\section*{Model, conventions and result}

\textbf{Lattice.} The diamond structure is a face-centred cubic lattice of cube edge $a$ with two atoms of mass $M$ per primitive cell. The cell volume is $\Omega=a^3/4$ and the density is $\rho=8M/a^3$. The axes $x,y,z$ run along the cube edges. Atoms A sit on the lattice points; atoms B are shifted from them by $(a/4)(1,1,1)$. The four bonds from an A atom are
\begin{equation}\label{bonds}
\mathbf d_s=\frac a4\,\mathbf s,\qquad
\mathbf s=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).
\end{equation}
These vectors obey
\begin{equation}\label{sums}
s_i^2=1,\qquad s_xs_y=s_z\ \text{(and cyclic)},\qquad
\sum_s s_i=0,\qquad \sum_s s_is_j=4\delta_{ij}.
\end{equation}
The site group is $T_d$. Each bond midpoint is a centre of inversion, which exchanges A and B. The crystal point group is $O_h$.

\textbf{Force constants.} Take classical motion, periodic boundary conditions and a harmonic energy in the displacements $\mathbf u_l$ of the atoms $l$:
\begin{equation}\label{harm}
U=\frac12\sum_{l,m}\mathbf u_l\cdot\Phi(l,m)\,\mathbf u_m,\qquad
\Phi(m,l)=\Phi(l,m)^T .
\end{equation}
A uniform translation produces no force, so
\begin{equation}\label{sumrule}
\Phi(l,l)=-\sum_{m\ne l}\Phi(l,m).
\end{equation}
A space-group operation $g$ with orthogonal part $R$ sends atom $l$ to $gl$ and its displacement to $R\mathbf u_l$. Invariance of $U$ requires
\begin{equation}\label{sym}
\Phi(gl,gm)=R\,\Phi(l,m)\,R^T .
\end{equation}
Couplings beyond nearest neighbours are set to zero. Sign convention: for an A atom and its neighbour at $\mathbf d_s$ write $\Phi=-K_s$. Write $K$ for the matrix of the bond along $(1,1,1)$.

\textbf{Elastic constants.} For a displacement field $\mathbf u(\mathbf r)$ define the gradient $H_{ij}=\partial_ju_i$, the strain $\varepsilon=(H+H^T)/2$ and the engineering shears $\boldsymbol\gamma=(2\varepsilon_{yz},2\varepsilon_{zx},2\varepsilon_{xy})$. A cubic continuum with a stress-free reference state has the energy density
\begin{equation}\label{W}
W=\frac12C_{11}\sum_i\varepsilon_{ii}^2
+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}
+\frac12C_{44}\,|\boldsymbol\gamma|^2 .
\end{equation}
The elastic constants of the lattice are those of the continuum that reproduces it for periodic fields of long wavelength. The two sublattices are free to shift against each other.

\textbf{Raman mode.} Let $\mathbf w$ be a uniform shift of B relative to A. Under $T_d$ it transforms as $(x,y,z)$, which in this group is equivalent to $(yz,zx,xy)$. Inversion exchanges the sublattices and reverses the displacements, so it leaves $\mathbf w$ unchanged. Hence $\mathbf w$ belongs to $T_{2g}$ of $O_h$. A symmetric polarisability tensor spans $A_{1g}\oplus E_g\oplus T_{2g}$ and a dipole spans $T_{1u}$. In first order the mode is therefore Raman allowed and electric-dipole forbidden. Call its angular frequency $\omega_R$.

\textbf{Result.} Symmetry leaves two constants in $K$, the diagonal element $\alpha$ and the off-diagonal element $\beta$. For $\alpha>0$,
\begin{equation}\label{result}
C_{11}=\frac\alpha a,\qquad
C_{12}=\frac{2\beta-\alpha}{a},\qquad
C_{44}=\frac{\alpha^2-\beta^2}{\alpha a},\qquad
\omega_R^2=\frac{8\alpha}{M}.
\end{equation}
The elastic constants then satisfy Born's identity,
\begin{equation}\label{born}
4C_{11}(C_{11}-C_{44})=(C_{11}+C_{12})^2 .
\end{equation}

\section*{Route 1: explicit matrices and long waves}

\textbf{Step 1. One bond.} The threefold rotation $P:(x,y,z)\mapsto(y,z,x)$ fixes both ends of the $(1,1,1)$ bond. By \eqref{sym}, $K=PKP^T$. So $K$ is unchanged by a cyclic shift of both indices, and
\begin{equation}
K=\alpha\,\mathbf 1+\beta P+\beta'P^2 .
\end{equation}
The mirror $T$ that exchanges $x$ and $y$ also fixes both ends. Since $TPT^T=P^2$, the condition $K=TKT^T$ gives $\beta'=\beta$:
\begin{equation}\label{K}
K=\begin{pmatrix}\alpha&\beta&\beta\\ \beta&\alpha&\beta\\ \beta&\beta&\alpha\end{pmatrix}.
\end{equation}
Inversion at the midpoint has $R=-\mathbf 1$ and exchanges the ends. It demands $K=K^T$, which \eqref{K} already satisfies. These three operations generate the group $D_{3d}$ of the bond, so no further condition arises.

\textbf{Step 2. The other bonds.} The matrix $R_s=\mathrm{diag}(s_x,s_y,s_z)$ is the identity or a twofold rotation of $T_d$. It carries $(1,1,1)$ into $\mathbf s$. Therefore
\begin{equation}\label{Ks}
K_s=R_sKR_s^T=(\alpha-\beta)\,\mathbf 1+\beta\,\mathbf s\mathbf s^T,\qquad
\sum_sK_s=4\alpha\,\mathbf 1 .
\end{equation}
By \eqref{sumrule}, $\Phi(l,l)=4\alpha\,\mathbf 1$ on both sublattices.

\textbf{Step 3. Dynamical matrix.} Insert $\mathbf u_l=\mathbf e_{A,B}\exp[i(\mathbf q\cdot\mathbf r_l-\omega t)]$ into Newton's equations. Phase convention: $\mathbf r_l$ is the rest position of the atom itself. The neighbours of A lie at $+\mathbf d_s$ and those of B at $-\mathbf d_s$, so
\begin{equation}\label{dyn}
M\omega^2\begin{pmatrix}\mathbf e_A\\ \mathbf e_B\end{pmatrix}
=\begin{pmatrix}4\alpha\,\mathbf 1&-F\\ -F^\dagger&4\alpha\,\mathbf 1\end{pmatrix}
\begin{pmatrix}\mathbf e_A\\ \mathbf e_B\end{pmatrix},\qquad
F(\mathbf q)=\sum_sK_s\,e^{i\mathbf q\cdot\mathbf d_s}.
\end{equation}
Put $c_j=\cos(q_ja/4)$ and $\sigma_j=\sin(q_ja/4)$. The phase factor is $\prod_j(c_j+is_j\sigma_j)$. Multiply out and sum with \eqref{sums}:
\begin{equation}\label{F}
\begin{aligned}
F_{xx}=F_{yy}=F_{zz}&=4\alpha\,(c_xc_yc_z-i\sigma_x\sigma_y\sigma_z),\\
F_{xy}=F_{yx}&=4\beta\,(-\sigma_x\sigma_yc_z+ic_xc_y\sigma_z).
\end{aligned}
\end{equation}
The remaining elements follow by cyclic permutation.

\textbf{Step 4. Acoustic and optical coordinates.} Split $F=F'+iF''$ with $F'$ and $F''$ real and symmetric; then $F^\dagger=F'-iF''$. Define $\mathbf e_\pm=(\mathbf e_A\pm\mathbf e_B)/2$, so that $\mathbf e_+$ is the centre-of-mass amplitude. The sum and difference of the two rows of \eqref{dyn} are
\begin{equation}\label{pm}
\begin{aligned}
M\omega^2\mathbf e_+&=(4\alpha\,\mathbf 1-F')\,\mathbf e_++iF''\mathbf e_-,\\
M\omega^2\mathbf e_-&=(4\alpha\,\mathbf 1+F')\,\mathbf e_--iF''\mathbf e_+ .
\end{aligned}
\end{equation}
At $\mathbf q=0$, $F'=4\alpha\,\mathbf 1$ and $F''=0$. The equations decouple into three translations with $\omega=0$ and three optical modes with
\begin{equation}
\omega_R^2=\frac{8\alpha}{M}.
\end{equation}

\textbf{Step 5. Expansion in $\mathbf q$.} From \eqref{F},
\begin{equation}\label{expand}
F'=4\alpha\,\mathbf 1-\frac{a^2}{8}\left(\alpha q^2\,\mathbf 1+2\beta N\right)+O(q^4),\qquad
F''=a\beta\,Q+O(q^3),
\end{equation}
where
\begin{equation}
N=\begin{pmatrix}0&q_xq_y&q_xq_z\\ q_xq_y&0&q_yq_z\\ q_xq_z&q_yq_z&0\end{pmatrix},\qquad
Q=\begin{pmatrix}0&q_z&q_y\\ q_z&0&q_x\\ q_y&q_x&0\end{pmatrix}.
\end{equation}

\textbf{Step 6. Elimination of the optical amplitude.} On an acoustic branch $\omega\to0$ as $q\to0$. The matrix $(4\alpha-M\omega^2)\mathbf 1+F'$ then tends to $8\alpha\,\mathbf 1$ and can be inverted. The second line of \eqref{pm} makes $\mathbf e_-$ of order $q$, and the first makes $\omega^2$ of order $q^2$. Thus
\begin{equation}\label{eminus}
\mathbf e_-=\frac{ia\beta}{8\alpha}\,Q\,\mathbf e_++O(q^3).
\end{equation}
The coupling $F''$ is also of order $q$, so $\mathbf e_-$ contributes to $\omega^2$ in leading order. Insert \eqref{eminus} into the first line of \eqref{pm} and multiply by $8/a^3$. To order $q^2$,
\begin{equation}
\rho\omega^2\mathbf e_+=\Gamma\,\mathbf e_+,\qquad
\Gamma=\frac1a\left(\alpha q^2\,\mathbf 1+2\beta N-\frac{\beta^2}{\alpha}Q^2\right).
\end{equation}
With $(Q^2)_{xx}=q_y^2+q_z^2$ and $(Q^2)_{xy}=q_xq_y$,
\begin{equation}\label{Glat}
\Gamma_{xx}=\frac\alpha a\,q_x^2+\frac{\alpha^2-\beta^2}{\alpha a}\,(q_y^2+q_z^2),\qquad
\Gamma_{xy}=\frac1a\left(2\beta-\frac{\beta^2}{\alpha}\right)q_xq_y .
\end{equation}

\textbf{Step 7. Comparison with the continuum.} The continuum obeys $\rho\ddot u_i=\sum_j\partial_j(\partial W/\partial H_{ij})$. With \eqref{W}, a plane wave of polarisation $\mathbf e$ satisfies the Christoffel equation $\rho\omega^2\mathbf e=\Gamma\mathbf e$, where
\begin{equation}\label{chris}
\Gamma_{xx}=C_{11}q_x^2+C_{44}(q_y^2+q_z^2),\qquad
\Gamma_{xy}=(C_{12}+C_{44})\,q_xq_y ,
\end{equation}
and cyclically. Match \eqref{Glat} to \eqref{chris} for all directions of $\mathbf q$. The diagonal elements give $C_{11}=\alpha/a$ and $C_{44}=(\alpha^2-\beta^2)/(\alpha a)$. The off-diagonal elements give
\begin{equation}
C_{12}=\frac1a\left(2\beta-\frac{\beta^2}{\alpha}\right)-C_{44}=\frac{2\beta-\alpha}{a}.
\end{equation}
This completes \eqref{result}. Finally $C_{11}+C_{12}=2\beta/a$ and $C_{11}-C_{44}=\beta^2/(\alpha a)$. Both sides of \eqref{born} equal $4\beta^2/a^2$.

\section*{Route 2: characters and static energy}

\textbf{Step 1. Counting the constants.} The operations that fix both atoms of a bond form the group $C_{3v}$. On its classes $E$, $2C_3$, $3\sigma_v$ the vector representation $V$ has the characters $3,0,1$. By \eqref{sym}, $K_s$ is an invariant of $V\otimes V$, whose characters are $9,0,1$. The number of independent invariants is
\begin{equation}
\frac16\,(1\cdot9+2\cdot0+3\cdot1)=2 .
\end{equation}
The decomposition $V=A_1\oplus E$ identifies them: $A_1$ lies along $\mathbf n=\mathbf s/\sqrt3$, and $E$ spans the plane normal to it. By Schur's lemma $K_s$ is a multiple of the identity on each part:
\begin{equation}\label{schur}
K_s=k_L\,\mathbf n\mathbf n^T+k_T\,(\mathbf 1-\mathbf n\mathbf n^T).
\end{equation}
This matrix is symmetric, as inversion at the midpoint requires. The four bonds are equivalent under $T_d$, so they share the longitudinal stiffness $k_L$ and the transverse stiffness $k_T$. For the $(1,1,1)$ bond every element of $\mathbf n\mathbf n^T$ is $1/3$. The diagonal and off-diagonal elements of $K$ are therefore
\begin{equation}
\alpha=\frac{k_L+2k_T}{3},\qquad \beta=\frac{k_L-k_T}{3},
\end{equation}
that is, $k_L=\alpha+2\beta$ and $k_T=\alpha-\beta$.

\textbf{Step 2. Energy as a bond sum.} Let $\boldsymbol\Delta=\mathbf u_B-\mathbf u_A$ across a bond. With the sum rule \eqref{sumrule} and symmetric $K_s$, the terms of \eqref{harm} group into $\frac12\boldsymbol\Delta\cdot K_s\boldsymbol\Delta$ for each bond. By \eqref{schur},
\begin{equation}\label{Ubond}
U=\frac12\sum_{\text{bonds}}\left[k_T|\boldsymbol\Delta|^2+\beta\,(\mathbf s\cdot\boldsymbol\Delta)^2\right].
\end{equation}
Each bond has one A end. The four bonds of an A atom thus carry the energy of one cell.

\textbf{Step 3. Slow deformation.} Displace the A atoms by $\mathbf u(\mathbf r)$ and the B atoms by $\mathbf u(\mathbf r)+\mathbf w(\mathbf r)$. Both fields are periodic and vary on a length $L\gg a$, and $\mathbf w$ is of order $aH$. To leading order in $a/L$,
\begin{equation}
\boldsymbol\Delta_s=\frac a4\,H\mathbf s+\mathbf w .
\end{equation}
The relations $s_i^2=1$ and $s_xs_y=s_z$ give $\mathbf s\cdot H\mathbf s=\mathrm{tr}\,H+\mathbf s\cdot\boldsymbol\gamma$. Hence
\begin{equation}
\mathbf s\cdot\boldsymbol\Delta_s=\frac a4\,\mathrm{tr}\,H+\mathbf s\cdot\left(\mathbf w+\frac a4\boldsymbol\gamma\right).
\end{equation}
Write $\|H\|^2=\sum_{ij}H_{ij}^2$. In the sum over the four bonds the terms linear in $\mathbf s$ cancel by \eqref{sums}, leaving
\begin{equation}
\begin{aligned}
\sum_s|\boldsymbol\Delta_s|^2&=\frac{a^2}{4}\|H\|^2+4|\mathbf w|^2,\\
\sum_s(\mathbf s\cdot\boldsymbol\Delta_s)^2&=\frac{a^2}{4}(\mathrm{tr}\,H)^2+4\left|\mathbf w+\frac a4\boldsymbol\gamma\right|^2 .
\end{aligned}
\end{equation}
With $k_T+\beta=\alpha$, the energy per cell is
\begin{equation}\label{cell}
U_c=\frac{a^2}{8}\left[k_T\|H\|^2+\beta(\mathrm{tr}\,H)^2+\beta|\boldsymbol\gamma|^2\right]
+a\beta\,\mathbf w\cdot\boldsymbol\gamma+2\alpha|\mathbf w|^2 .
\end{equation}

\textbf{Step 4. Raman frequency.} Set $H=0$ and take $\mathbf w$ uniform. Then $U_c=\frac12(4\alpha)|\mathbf w|^2$. With the centre of mass at rest, the kinetic energy per cell is $\frac12(M/2)|\dot{\mathbf w}|^2$. This is an isotropic oscillator of stiffness $4\alpha$ and reduced mass $M/2$:
\begin{equation}
\omega_R^2=\frac{4\alpha}{M/2}=\frac{8\alpha}{M}.
\end{equation}

\textbf{Step 5. Internal relaxation.} No gradient of $\mathbf w$ appears in \eqref{cell}, so minimise cell by cell. The condition $4\alpha\mathbf w+a\beta\boldsymbol\gamma=0$ gives, for $\alpha>0$, the minimum at
\begin{equation}\label{zeta}
\mathbf w=-\zeta\,\frac a4\,\boldsymbol\gamma,\qquad \zeta=\frac\beta\alpha .
\end{equation}
This defines the internal-strain parameter $\zeta$. Shears shift the sublattices; the normal strains $\varepsilon_{ii}$ do not. Relaxation lowers $U_c$ by $a^2\beta^2|\boldsymbol\gamma|^2/(8\alpha)$. Division by $\Omega$ gives the bond energy density
\begin{equation}\label{Wb}
W_b=\frac1{2a}\left[k_T\|H\|^2+\beta(\mathrm{tr}\,H)^2+\left(\beta-\frac{\beta^2}{\alpha}\right)|\boldsymbol\gamma|^2\right].
\end{equation}

\textbf{Step 6. Removing a divergence.} For $k_T\ne0$, \eqref{Wb} depends on the antisymmetric part of $H$ and so lacks the form \eqref{W}. Use $2\|\varepsilon\|^2=\|H\|^2+\mathrm{tr}(H^2)$ to write
\begin{equation}\label{split}
\|H\|^2=2\|\varepsilon\|^2-(\mathrm{tr}\,\varepsilon)^2-J,\qquad
J=\mathrm{tr}(H^2)-(\mathrm{tr}\,H)^2 .
\end{equation}
The term $J$ is a divergence:
\begin{equation}
J=\sum_{i,j}\partial_j\left(u_i\,\partial_iu_j-u_j\,\partial_iu_i\right),
\end{equation}
because the second derivatives cancel when the product rule is applied. By Gauss's theorem $J$ integrates to zero for a periodic field. Insert \eqref{split} into \eqref{Wb} and use $\|\varepsilon\|^2=\sum_i\varepsilon_{ii}^2+\frac12|\boldsymbol\gamma|^2$:
\begin{equation}\label{final}
W_b=\frac{\alpha}{2a}\sum_i\varepsilon_{ii}^2
+\frac{2\beta-\alpha}{a}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}
+\frac{\alpha^2-\beta^2}{2\alpha a}\,|\boldsymbol\gamma|^2
-\frac{k_T}{2a}\,J .
\end{equation}

\textbf{Step 7. Reading off the constants.} The last term of \eqref{final} drops out of the total energy. The rest is \eqref{W} with the constants \eqref{result}. The identification is unique, since three periodic fields fix three independent combinations:
\begin{itemize}
\item a field $u_x(x)$ fixes $C_{11}$;
\item a field $u_x(y)$ fixes $C_{44}$;
\item a field $u_x=u_y$ that depends on $x+y$ fixes $C_{11}+C_{12}+2C_{44}$.
\end{itemize}
In terms of the internal-strain parameter,
\begin{equation}
\frac{C_{11}+C_{12}}{2C_{11}}=\zeta,\qquad
\frac{C_{11}-C_{44}}{C_{11}}=\zeta^2 .
\end{equation}
Square the first equation and equate it to the second. This is \eqref{born}.

\section*{Two model crystals}

The form \eqref{W} is positive definite when $C_{11}-C_{12}$, $C_{11}+2C_{12}$ and $C_{44}$ are all positive. The first two equal $2(\alpha-\beta)/a$ and $(4\beta-\alpha)/a$. The condition is therefore
\begin{equation}\label{stable}
\frac\alpha4<\beta<\alpha ,
\end{equation}
which makes $C_{44}$ positive as well. Purely longitudinal springs have $k_T=0$, or $\beta=\alpha$; then $C_{44}=0$ and $C_{11}=C_{12}$.

Take a model of grey tin and a model of silicon, both on the diamond lattice. The atomic masses are given. The values of $a$, $\alpha$ and $\beta$ are assumed round parameters that satisfy \eqref{stable}, so the results belong to the models and not to the materials.

\begin{center}
\begin{tabular}{lcc}
\hline
 & grey-tin model & silicon model\\
\hline
$M$ (amu) & 118.71 & 28.085\\
$a$ (nm), assumed & 0.65 & 0.54\\
$\alpha$ (N/m), assumed & 40 & 90\\
$\beta$ (N/m), assumed & 30 & 60\\
\hline
$\zeta$ & 0.750 & 0.667\\
$C_{11}$ (GPa) & 61.5 & 167\\
$C_{12}$ (GPa) & 30.8 & 55.6\\
$C_{44}$ (GPa) & 26.9 & 92.6\\
$\omega_R/2\pi$ (THz) & 6.41 & 19.8\\
\hline
\end{tabular}
\end{center}

For $\mathbf q$ along $[110]$, \eqref{chris} gives three values of $\rho\omega^2/q^2$:
\begin{equation}
X_1=\tfrac12(C_{11}-C_{12}),\qquad X_2=C_{44},\qquad X_3=\tfrac12(C_{11}+C_{12})+C_{44}.
\end{equation}
Diagonalise the unexpanded $6\times6$ problem \eqref{pm} for the grey-tin model in this direction, with $qa$ equal to 0.01. The acoustic branches give 15.4, 26.9 and 73.1 GPa. Invert with $C_{11}=X_3+X_1-X_2$, $C_{12}=X_3-X_1-X_2$ and $C_{44}=X_2$. The left side of \eqref{born} divided by the right side is then 1.000.

The plot below follows the three acoustic branches of the grey-tin model ($\alpha$ = 40 N/m, $\beta$ = 30 N/m) along $[110]$ to the zone boundary, together with the continuum lines $\omega=q\sqrt{X_i/\rho}$ built from the constants \eqref{result}. Each line is tangent to its branch at $q=0$, so the elastic constants fix the three initial slopes. Towards the zone boundary the long-wave expansion fails and the lattice frequencies fall below the lines.

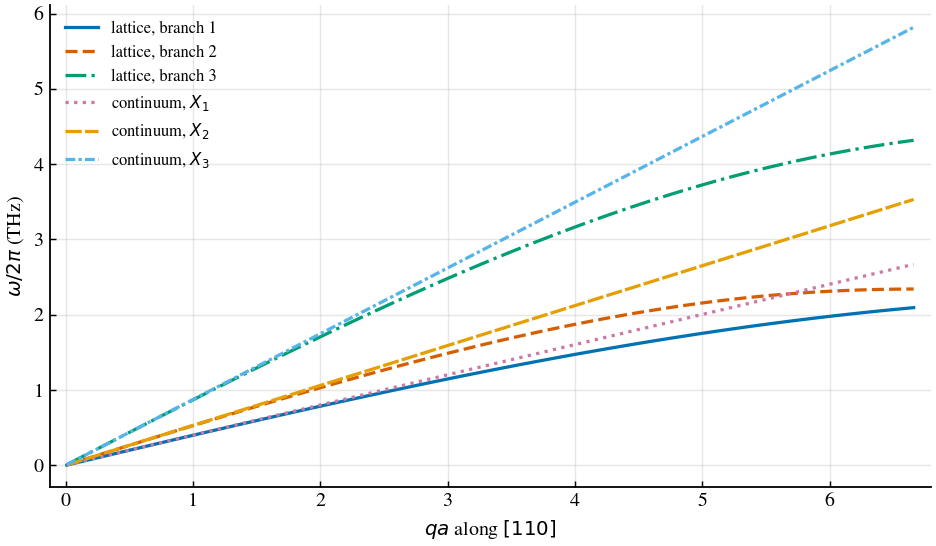

\section*{What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item The crystal has the diamond structure, equal masses and periodic boundary conditions.
\item The energy is harmonic and invariant under translations and under the space group.
\item Couplings end at nearest neighbours. Cubic symmetry allows three independent constants in \eqref{W}. The cutoff makes them functions of the two quantities $\alpha/a$ and $\beta/a$, and \eqref{born} is the resulting relation.
\item The reference state is stress-free, so the continuum energy is \eqref{W}.
\item The constant $\alpha$ is positive. Positivity of \eqref{W} is the stronger condition \eqref{stable}, which neither derivation uses.
\end{itemize}

\textbf{Route 1.}
\begin{itemize}
\item The symmetry input is the explicit matrices of the bond group and of the twofold rotations.
\item The motion is a plane wave obeying Newton's equations, with $qa\ll1$ and $\omega\ll\omega_R$ on the acoustic branches. The second condition removes the inertia of the relative motion from \eqref{eminus}.
\item The constants are defined by the Christoffel matrix. It supplies $C_{11}$, $C_{44}$ and the sum $C_{12}+C_{44}$. The premise of zero stress enters through the form \eqref{chris}, from which $C_{12}$ follows by subtraction.
\item No energy density is assigned to the lattice. A divergence does not alter the equations of motion, so $J$ does not appear.
\end{itemize}

\textbf{Route 2.}
\begin{itemize}
\item The symmetry input is the characters of $C_{3v}$, Schur's lemma and the equivalence of the four bonds.
\item The deformation is static and varies on a length $L\gg a$, and $\mathbf w$ sits at its energy minimum. The mass enters $\omega_R$ and does not enter the elastic constants.
\item Total energies of periodic fields are matched, not energy densities. A rigid rotation by a small angle $\theta$ has $\varepsilon=0$ and $J=-2\theta^2$, so \eqref{final} gives $W_b=k_T\theta^2/a$. For $k_T\ne0$ the bond sum \eqref{Ubond} is thus not rotationally invariant as the energy of a free finite crystal. It is used as the bulk energy of a periodic one.
\item A uniform strain is not a periodic field either. Setting $H=\varepsilon$ in \eqref{Wb} retains $J=\frac12|\boldsymbol\gamma|^2-2\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}$. Comparison with \eqref{W} would then give $\beta/a$ in place of $C_{12}$ and $C_{44}-k_T/(2a)$ in place of $C_{44}$. For $k_T\ne0$, Step 6 is needed to obtain the constants that govern the sound waves.
\end{itemize}